NOTES: HOW STRONGLY CAN ONE DIPOLE SCATTER AND ABSORB?

Conventions. I use SI units and the time factor exp(−iωt), so a passive medium has Im ε ≥ 0. The host is vacuum, k = ω/c and λ = 2π/k. The particle is linear, passive and isotropic, and it responds as an electric dipole p = ε₀αE₀, where E₀ is the incident plane-wave field at its centre. The polarisability α is then a volume. Cross-sections σ are cycle-averaged powers divided by the incident intensity I₀ = ε₀c|E₀|²/2.

PROBLEM 1. What power does the plane wave lose to the dipole?

Find the extinction cross-section in terms of α, and compare it with the forward scattering amplitude.

Solution. The incident field does work on the dipole at the rate E·dp/dt. With complex amplitudes, the cycle average is

W = ½ Re(−iω p·E₀*) = (ω/2) Im(p·E₀*) = (ω/2) ε₀ Im α |E₀|².

I need to know where this power goes. The total field at the particle is the incident field plus the field made by the dipole itself. The work of the total field is the absorbed power. By Poynting's theorem, the work of the dipole's own field is minus the radiated power. Hence

P_abs = W − P_sca, or W = P_abs + P_sca.

So W is the extinguished power. Dividing by I₀ gives

σ_ext = k Im α.

The same result follows from the far field. At distance r the dipole radiates

E_sca = k² p_⊥ exp(ikr)/(4πε₀r),

where p_⊥ is the part of p normal to the viewing direction. In the forward direction p_⊥ = p, so the scattering amplitude is f(0) = k²α/(4π). The optical theorem σ_ext = (4π/k) Im f(0) then returns k Im α.

PROBLEM 2. What does energy conservation demand of α?

Find σ_sca, and turn σ_abs ≥ 0 into a condition on 1/α.

Solution. Let θ be the angle between p and the viewing direction. The far field of Problem 1 gives the differential cross-section

dσ_sca/dΩ = k⁴|α|² sin²θ/(16π²).

The integral of sin²θ over the sphere is 8π/3, so

σ_sca = k⁴|α|²/(6π).

The absorbed part is the difference,

σ_abs = k Im α − k⁴|α|²/(6π) ≥ 0.

I divide by k|α|² and use Im(1/α) = −Im α/|α|². The condition becomes

Im(1/α) ≤ −k³/(6π),

with equality for a lossless particle.

Two consequences follow. First, a real non-zero α is forbidden: it would scatter power without taking any from the wave. Second, the condition can be rewritten as

|α − 3πi/k³| ≤ 3π/k³.

The allowed values fill a disc in the complex plane that touches the origin, and lossless particles lie on its rim.

PROBLEM 3. How do I repair a polarisability that ignores radiation?

A static calculation gives a polarisability α₀, which is real for a lossless particle. Add the missing reaction of the radiated field.

Solution. I look at the dipole's own field close to the dipole. On the axis of p it points along p and equals

E = p exp(ikr)(2/r³ − 2ik/r²)/(4πε₀).

The part in phase with p is reactive, since it does no work over a cycle. I count its effect as part of α₀. The part in quadrature with p has the coefficient

Im[exp(ikr)(2/r³ − 2ik/r²)] = 2 sin(kr)/r³ − 2k cos(kr)/r².

Expanding the sine to third order and the cosine to second order, the terms in 1/r² cancel. What remains for r → 0 is 2(−k³/6 + k³/2) = 2k³/3.

In the equatorial plane the factor in brackets is k²/r + ik/r² − 1/r³, and its quadrature part tends to k³ − k³/2 + k³/6 = 2k³/3 as well. Any other direction is a superposition of these two cases. The quadrature field at the centre is therefore finite and independent of direction:

E_q = ik³p/(6πε₀).

Its work on the dipole is (ω/2) Im(p·E_q*) = −ωk³|p|²/(12πε₀), which is minus the radiated power σ_sca I₀ of Problem 2. The sign and the factor are thus fixed by energy conservation.

Now I let the particle respond to E₀ + E_q:

p = ε₀α₀(E₀ + E_q) = ε₀α₀E₀ + i(k³α₀/6π)p.

Solving for p gives

α = α₀/(1 − ik³α₀/(6π)), or 1/α = 1/α₀ − ik³/(6π).

For real α₀ the equality of Problem 2 holds at every frequency. For complex α₀ the absorption is

σ_abs = k Im α₀/|1 − ik³α₀/(6π)|²,

so the corrected particle is passive when Im α₀ ≥ 0.

PROBLEM 4. What are the largest cross-sections?

Find the upper limits of σ_sca and σ_abs at fixed wavelength, and the conditions under which they are reached.

Solution. Every α allowed by Problem 2, apart from zero, can be written as

1/α = (k³/6π)[u − i(1 + s)], with u real and s ≥ 0.

Here u measures the detuning and s the ohmic loss. Inserting this into the cross-sections gives

σ_sca = (6π/k²) · 1/[u² + (1 + s)²],
σ_abs = (6π/k²) · s/[u² + (1 + s)²].

Scattering is largest for u = 0 and s = 0:

σ_sca ≤ 6π/k² = 3λ²/(2π).

This is the unitary limit of the electric dipole. It contains no property of the particle.

Absorption also needs u = 0, which leaves the factor s/(1 + s)². I write it as

s/(1 + s)² = ¼ − (1 − s)²/[4(1 + s)²].

The largest value is ¼, at s = 1, so

σ_abs ≤ 3λ²/(8π).

At this point σ_sca has the same value as σ_abs: the best absorber scatters as much as it absorbs.

To see what s means, I take a resonator with ohmic width γ,

α₀ = Aω₀²/(ω₀² − ω² − iγω),

where A is its static polarisability. The correction of Problem 3 turns this into

1/α = [ω₀² − ω² − iω(γ + Γ)]/(Aω₀²), with Γ = k³Aω₀²/(6πω).

Radiation adds a width Γ to the ohmic one, and comparison gives s = γ/Γ. The absorption limit is therefore reached on resonance when the ohmic and radiative widths are equal.

PROBLEM 5. What does a lossless Drude sphere do in this description?

A sphere of radius a has ε = 1 − ω_p²/ω². Use its static polarisability with the radiative correction. Find the resonance, the peak cross-section and the width. For numbers, take a model metal with an assumed plasma energy ħω_p = 6 eV and an assumed radius a = 10 nm.

Solution. In the static problem the field inside the sphere is uniform. The polarisation P = ε₀(ε − 1)E_in produces a depolarising field −P/(3ε₀), so E_in = 3E₀/(ε + 2). Multiplying P by the volume gives

α₀ = 4πa³(ε − 1)/(ε + 2) = 4πa³ω₀²/(ω₀² − ω²), with ω₀ = ω_p/√3.

This is the resonator of Problem 4 with A = 4πa³ and γ = 0. At ω₀, where ε = −2, the static α₀ diverges and 1/α₀ = 0. The corrected polarisability stays finite:

α(ω₀) = 6πi/k₀³, with k₀ = ω₀/c.

Hence σ_sca = σ_ext = 3λ₀²/(2π) and σ_abs = 0. The radius has dropped out of the peak value.

It returns in the width. With x₀ = k₀a, the detuning parameter is

u = [3/(2x₀³)] (ω₀/ω)³ (1 − ω²/ω₀²).

Relative to 6π/k², the scattering falls to one half at u = ±1. To leading order in x₀³ these two points are separated by

Γ = (2/3)x₀³ω₀.

A smaller sphere reaches the same peak within a narrower line.

For the model sphere:
– resonance energy ħω₀ = 3.46 eV, wavelength λ₀ = 358 nm;
– size parameter x₀ = 0.176;
– peak cross-section 6.12 × 10⁴ nm², which is 6/x₀² = 195 times the geometric area πa²;
– radiative width ħΓ = 12.5 meV.

PROBLEM 6. Does the limit survive when the sphere has a finite size?

The static α₀ leaves out the phase change of the fields across the sphere. Solve the electric-dipole part of the Maxwell problem for the same local, lossless Drude sphere, and find where it reaches 3λ²/(2π).

Solution. I put the polar axis along E₀. In the electric-dipole wave, H_φ is proportional to R(r) sinθ/r, and E_θ to (1/ε)(dR/dr) sinθ/r. Outside the sphere two real solutions for R, with z = kr, are

S(z) = sin z/z − cos z and T(z) = −cos z/z − sin z.

S is regular at the centre, and S + iT is outgoing. The exterior wave is S − a₁(S + iT), which defines the scattering coefficient a₁.

Inside, near the resonance, ε is negative and I write ε = −κ². The regular solution is g(κkr), with g(y) = cosh y − sinh y/y. It is real as well.

Continuity of the tangential fields means that R and (1/ε)dR/dr are continuous at r = a. With x = ka and

D = −g′(κx)/[κg(κx)],

the matching gives

a₁ = P/(P + iQ), P = S′(x) − D S(x), Q = T′(x) − D T(x).

From here on P denotes this real number and no longer the polarisation.

To connect a₁ with α, I compare fields at the centre. The regular part of the outgoing wave is −a₁S, which corresponds to the field −a₁E₀. By Problem 3 it must equal ik³p/(6πε₀). Hence α = 6πia₁/k³ and

1/α = (k³/6π)(Q/P − i).

This is the form of Problem 4 with s = 0 and u = Q/P. The lossless sphere sits on the rim of the disc, and its dipole scattering is (6π/k²)/(1 + Q²/P²). It reaches the limit where Q = 0. There P cannot vanish too, because ST′ − S′T = 1.

Next I locate this frequency for small x. Expanding S, T and g gives, up to order x²,

x²Q = 1 − x²/2 − (2/κ²)(1 + κ²x²/10)(1 + x²/2).

Setting this to zero yields κ² = 2 + 12x²/5, that is ε = −2 − 12x²/5. With the Drude function, the resonance lies at

ω_r = ω₀(1 − 2x₀²/5)

to leading order. The shift goes as x₀² and the width as x₀³, so for small enough spheres the shift is the larger of the two. At the static frequency ω₀ itself, where κ² = 2, the leading terms are Q = −6/5 and P = x₀. Then u = −6/(5x₀), and the small sphere is far from its peak.

I solve Q = 0 with the full functions for the model sphere of Problem 5:
– the dipole resonance lies at 3.423 eV, a red shift of 41.4 meV from ħω₀, which is larger than ħΓ;
– the wavelength there is λ_r = 362 nm;
– the dipole scattering cross-section there is 3λ_r²/(2π) = 6.27 × 10⁴ nm²;
– at the static frequency ω₀ the dipole scattering is 2.1 percent of the limit for that frequency.

The finite size moves the resonance but leaves the height rule intact. At its dipole resonance, defined by Re(1/α) = 0, the lossless Drude sphere has an electric-dipole scattering cross-section of 3λ²/(2π), taken at the wavelength of that resonance, and it absorbs nothing.

The plot below shows the electric-dipole scattering cross-section of the model sphere, with ħω_p = 6 eV and a = 10 nm, divided by the limit 3λ²/(2π) at each photon energy. The corrected static polarisability of Problem 5 and the full dipole solution both peak at 1, but the full solution does so 41.4 meV lower in energy.

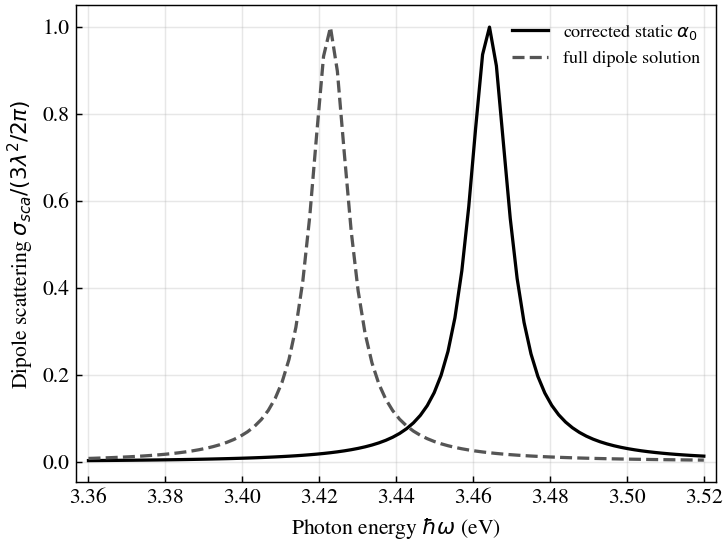

